# How far a seed reaches along a narrow amorphous stripe

**Premises and symbols.** An amorphous stripe of rectangular cross-section $A$ occupies $x>0$. A crystalline seed covers its whole end face $x=0$. From time $t=0$ the temperature is constant. The seeded front and the surfaces of all random grains advance into amorphous material at the same speed $v$ in every direction. Random nuclei of vanishing size form independently in the amorphous volume, at a constant rate $I$ per volume and time. Surfaces add no nuclei, and crystallised material keeps its orientation. The stripe is unbounded towards large $x$, except in Problem 5.

"Seeded" means crystallised by growth from the seed. The notation $(u)_+$ stands for $u$ if $u>0$ and for zero otherwise.

## Problem 1. Who owns a point?

*Margin comment: grains obstruct each other, and nuclei cannot form in crystal. Why may both facts be left out of the count?*

Show that a point $P$ belongs to the source that would reach it first if no other source existed. Then show that nucleation attempts inside crystal may be counted as sources without changing the seeded region.

**Solution.** Let $T_j(P)$ be the unobstructed arrival time of source $j$. For a nucleus formed at $Q$ at time $t'$ it is $t'+|PQ|/v$. For the seed it is $x/v$. For any two points $P$ and $Q$ the triangle inequality gives

$$T_j(P)\le T_j(Q)+\frac{|PQ|}{v}.$$

Let source $i$ have the earliest arrival at $P$, and let $Q$ lie on its straight path to $P$. The path stays inside the stripe because a rectangular stripe is convex. If another source $j$ reached $Q$ earlier, then

$$T_j(P)\le T_j(Q)+\frac{|PQ|}{v}<T_i(Q)+\frac{|PQ|}{v}=T_i(P),$$

which contradicts the choice of $i$. The path is therefore free, and $i$ owns $P$.

Now let attempts occur at rate $I$ everywhere in the stripe, including crystal. An attempt at $Q$ at time $t'$ fails if some source $j$ has already arrived, so $T_j(Q)\le t'$. Then

$$T_j(P)\le t'+\frac{|PQ|}{v}.$$

The failed attempt, treated as a source, cannot reach $P$ before $j$ does. If it would beat the seed, $j$ beats the seed too. The seeded region is unchanged, and the attempts form a Poisson process with constant rate.

## Problem 2. The seeded fraction at distance $x$

*Margin comment: nuclei beyond $x$ count as well as those between the seed and $x$.*

Take the thin limit, in which distances across the stripe are set to zero. Find the probability $S(x)$ that the material at $x$ is seeded.

**Solution.** The seed arrives at $x/v$. An attempt at $x'$ and $t'$ arrives earlier if

$$t'+\frac{|x-x'|}{v}<\frac{x}{v}.$$

At position $x'$ the dangerous time window therefore has length $(x-|x-x'|)_+/v$. It rises linearly from zero at $x'=0$ to $x/v$ at $x'=x$, and falls back to zero at $x'=2x$. The expected number of dangerous attempts is

$$N(x)=\frac{IA}{v}\int_0^\infty (x-|x-x'|)_+\,dx'=\frac{IA}{v}\left(\frac{x^2}{2}+\frac{x^2}{2}\right)=\frac{IAx^2}{v}.$$

The first half comes from nuclei between the seed and $x$, the second from nuclei beyond $x$ that grow backwards. A Poisson process gives no dangerous attempt with probability $e^{-N}$, so

$$S(x)=\exp\left(-\frac{IAx^2}{v}\right).$$

## Problem 3. From a fraction to a length

*Margin comment: a local fraction is not yet a distribution of lengths. The thin limit makes it one.*

Find the distribution and the mean of the seeded length $\ell$ in the thin limit.

**Solution.** By Problem 1, if $x$ is seeded, every point on the path from the seed to $x$ is seeded. The seeded part is one unbroken piece, and $S(x)$ is the probability that $\ell>x$. The probability density of the stopping point is

$$-\frac{dS}{dx}=\frac{2IAx}{v}\exp\left(-\frac{IAx^2}{v}\right).$$

The factor $2IAx/v$ is the probability per length that a front which has reached $x$ is stopped there. It grows with $x$ because nuclei have had more time to form ahead.

Integration by parts turns the mean of $\ell$ into the integral of $S$:

$$L\equiv\langle\ell\rangle=\int_0^\infty S(x)\,dx=\frac12\sqrt{\frac{\pi v}{IA}}.$$

Leaving out the nuclei beyond $x$ would halve the exponent and make this mean too large by a factor $\sqrt2$.

## Problem 4. What does "narrow" cost?

*Margin comment: the condition "much narrower than the regrown length" can be replaced by a bound.*

Let $d$ be the diagonal of the cross-section. Define the mean seeded length $\Lambda$ of a stripe of finite width as its expected seeded volume divided by $A$. Show that $L\le\Lambda\le L+d$.

**Solution.** For a point $P$ at distance $x$ from the seed, let $r$ be the full distance from $P$ to an attempt. The expected number of dangerous attempts is

$$N_P=\frac{I}{v}\int_{x'>0}(x-r)_+\,dV'.$$

The distance satisfies $|x-x'|\le r\le|x-x'|+d$. The left inequality gives $N_P\le IAx^2/v$. For $x\ge d$ the right inequality gives

$$N_P\ge\frac{IA}{v}\int_0^\infty(x-d-|x-x'|)_+\,dx'=\frac{IA(x-d)^2}{v}.$$

The seeded fraction $f(x)$, averaged over the cross-section, therefore obeys

$$\exp\left(-\frac{IAx^2}{v}\right)\le f(x)\le\exp\left(-\frac{IA(x-d)^2}{v}\right)\qquad(x\ge d).$$

For $x<d$ the lower bound still holds, and $f\le1$. The expected seeded volume is $A\int_0^\infty f\,dx$, so $\Lambda=\int_0^\infty f\,dx$. Integrating the lower bound gives $L$. Integrating the upper bound gives $d$ from the first piece and $L$ from the rest, which proves the claim. The relative excess of $\Lambda$ over the thin-limit mean is at most $d/L$.

## Problem 5. A stripe that ends

*Margin comment: "seeded at $x$" in a long stripe and "seeded throughout" in a stripe of length $x$ have different exponents.*

A stripe ends at $x=B$. Find the probability $p$ that it contains no random grain at all.

**Solution.** As long as no nucleus has formed, the front is plane and stands at $vt$, with an amorphous volume $A(B-vt)$ ahead of it. The stripe is seeded throughout if no nucleus forms there before the front reaches the end:

$$p=\exp\left[-IA\int_0^{B/v}(B-vt)\,dt\right]=\exp\left(-\frac{IAB^2}{2v}\right).$$

This step did not use the thin limit. Solving for the length gives

$$B=\sqrt{\frac{2v}{IA}\ln\frac1p}.$$

In a long thin stripe the seeded fraction at the same distance is $S(B)=p^2$. The additional factor $p$ comes from the nuclei beyond $B$, which the shorter stripe does not have.

## Problem 6. A silicon stripe on oxide

An amorphous silicon stripe on oxide is 100 nm thick and 1000 nm wide, and is seeded at one end. It is held at 600 °C. Model its crystallisation with an assumed common speed $v=$ 0.5 nm/s and an assumed nucleation rate $I=$ 10⁷ cm$^{-3}$ s$^{-1}$, both taken at this temperature. Find the mean seeded length, its bounds, the seeded fraction at three distances, and the length of a stripe that is seeded throughout with probability 0.9.

**Solution.** Thickness and width both lie across the growth direction, so $A$ is their product, 0.100 µm². The thin-limit mean is

$$L=\frac12\sqrt{\frac{\pi v}{IA}}.$$

Its value is 19.8 µm. The front needs 3.96 × 10⁴ s to cover this distance.

The diagonal is $d=$ 1.00 µm. By Problem 4 the mean seeded length of the stripe with its actual width lies between 19.8 µm and 20.8 µm. The thin-limit formula is therefore low by at most 5.1 % of its own value.

The bounds of Problem 4 also enclose the seeded fraction at each distance:

| Distance from seed (µm) | Lower bound (thin limit) | Upper bound |
|---:|---:|---:|
| 10 | 0.819 | 0.851 |
| 20 | 0.449 | 0.486 |
| 40 | 0.0408 | 0.0478 |

For a stripe that ends, Problem 5 gives $B=$ 10.3 µm at the required probability. This is shorter than the mean seeded length of the long stripe: a mean allows many stripes to be blocked early, whereas the requirement here limits the share of stripes with any random grain.

Problem 5's comparison of a long stripe with one that ends is plotted here for $A=$ 0.100 µm², $v=$ 0.5 nm/s and $I=$ 10⁷ cm$^{-3}$ s$^{-1}$: the thin-limit seeded fraction $S$ at distance $x$, and the probability $p$ that a stripe of length $B$ is seeded throughout. At equal distance and length $S=p^2$, so the curve for the long stripe lies lower. The curve for $p$ has fallen to 0.9 at the left vertical line, well before the mean seeded length $L$ of the long stripe.

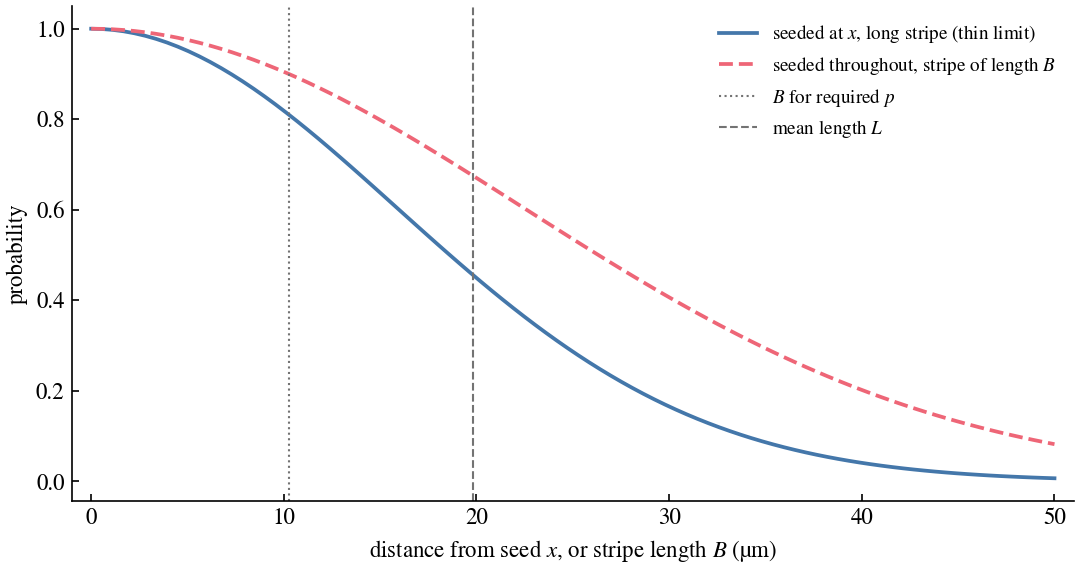

At fixed $v$ and $I$, both $L$ and $B$ vary as $A^{-1/2}$. Halving the width at the same thickness lengthens each by a factor $\sqrt2$. The numerical lengths belong to the model with the assumed $v$ and $I$; the temperature enters through these two parameters.